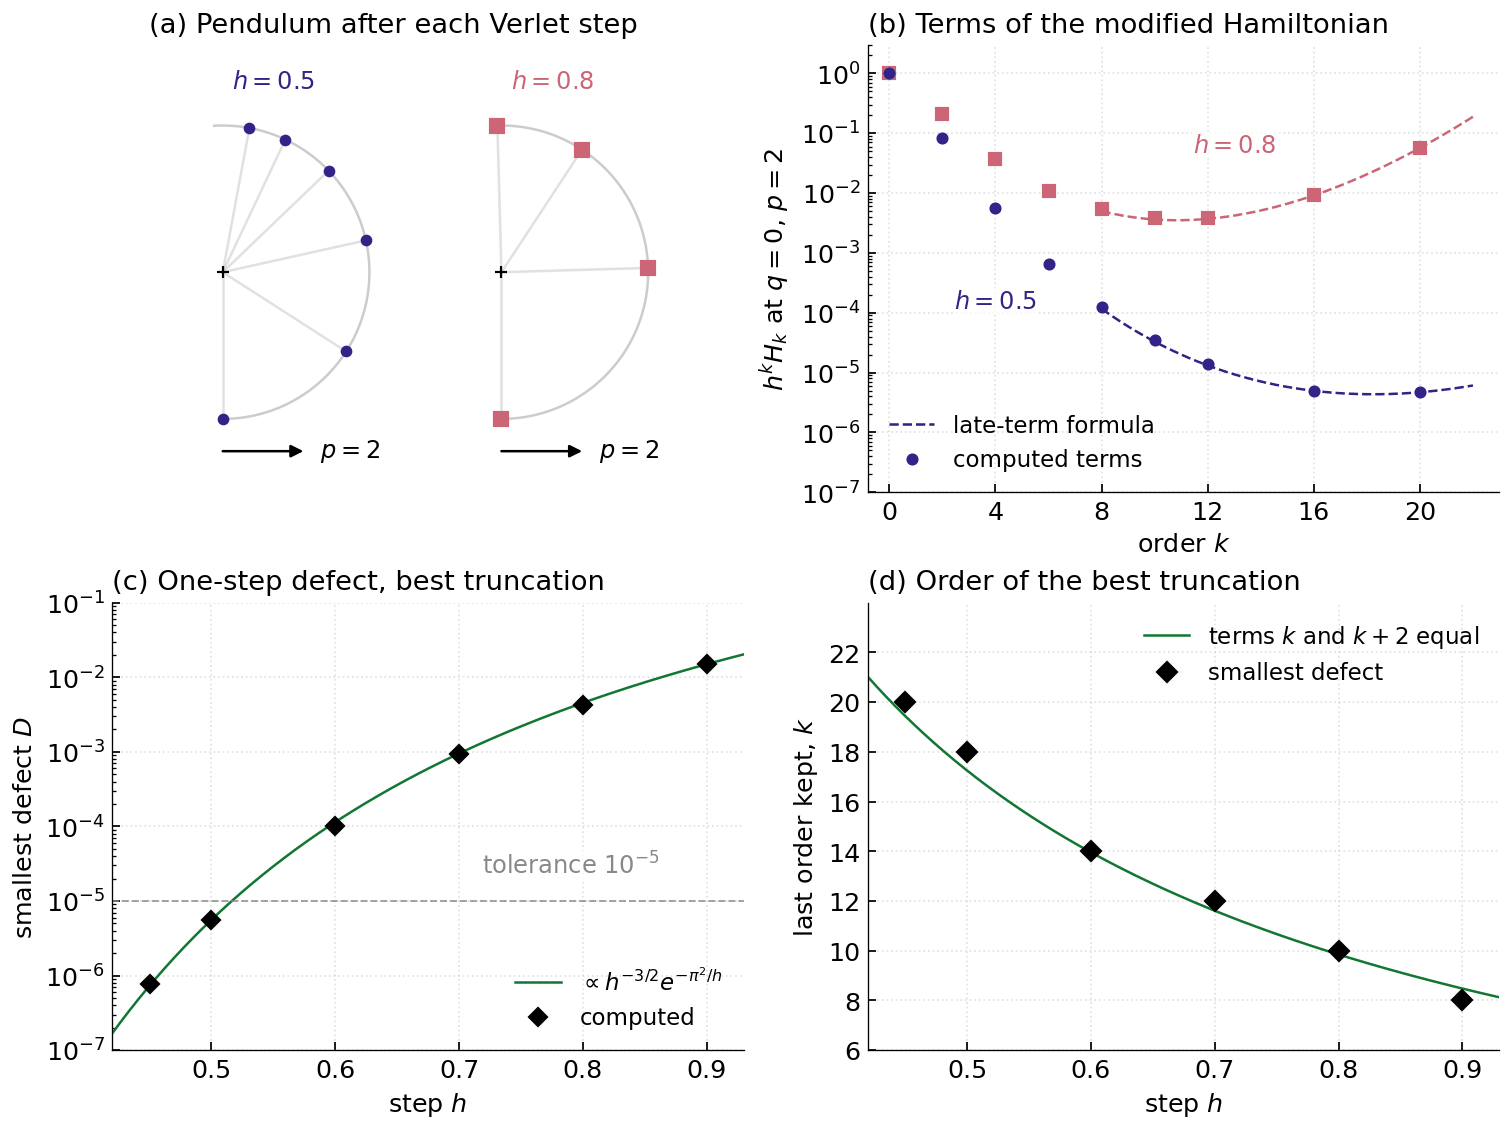

We have a pendulum, integrated with velocity Verlet in dimensionless units, and we want to choose the time step $h$. The purpose is to monitor the run with a modified energy, $H+h^2H_2+h^4H_4+\dots$, cut off after some order $k$. Verlet nearly conserves that quantity. The requirement is that one Verlet step and the flow of the truncated energy differ by at most $10^{-5}$. That difference is the defect $D$, the largest found over a set of starting points up to the separatrix, the orbit that just reaches the top.

Can we pick a comfortable step and buy accuracy with more terms? Follow the salmon squares in panel (b) from left to right. They fall, level out, and climb, until the term at $k=20$ is larger than the one at $k=4$. For large $k$ the terms behave like $(k+1)!\,(h/\pi^2)^k$, and the factorial eventually wins. So each step size has a floor, and panel (c) shows that floor.

That fixes the order of decisions: step first, terms second. In panel (c), walk along the grey dashed line to the green curve and drop down to the axis. Anything to the right of that point fails, however many terms you compute. At $h=0.6$ the best possible defect is still ten times too large. I take the diamond just to the left, $h=0.5$.

Now the terms. Go to panel (d), find the same step, and read off its diamond. That is your $k$. The green curve there marks where neighbouring terms become equal, $k\approx\pi^2/h-2.5$, which gives 17.2 for our step. Only even orders exist, so the computed defect settles which neighbour to use.

Suppose your supervisor wants a tighter tolerance. Compare the two leftmost diamonds in (c): a step shorter by 10% lowers the floor about sevenfold. The green curve says why. Its logarithmic slope is
$$\frac{d\ln D}{d\ln h}=\frac{\pi^2}{h}-\frac32\approx18\quad\text{at }h=0.5,$$
so near our step the floor behaves like an eighteenth-order error.

And look at how coarse this step is. In panel (a), on the left, the first step swings the pendulum through a full radian. The small defect means that Verlet follows a *neighbouring* energy very closely. The second blue dot in (b) shows how far away that neighbour is: nearly a tenth of the energy scale. If you need the true pendulum's trajectory, choose $h$ by a different test.

One adjustment for fast rotors. The $\pi^2$ in the exponent belongs to $p=2$ at the bottom. At $p=3$ it drops to 7.98. Keeping the same exponent means scaling the step by $7.98/9.87$, so start your trials near $h=0.4$.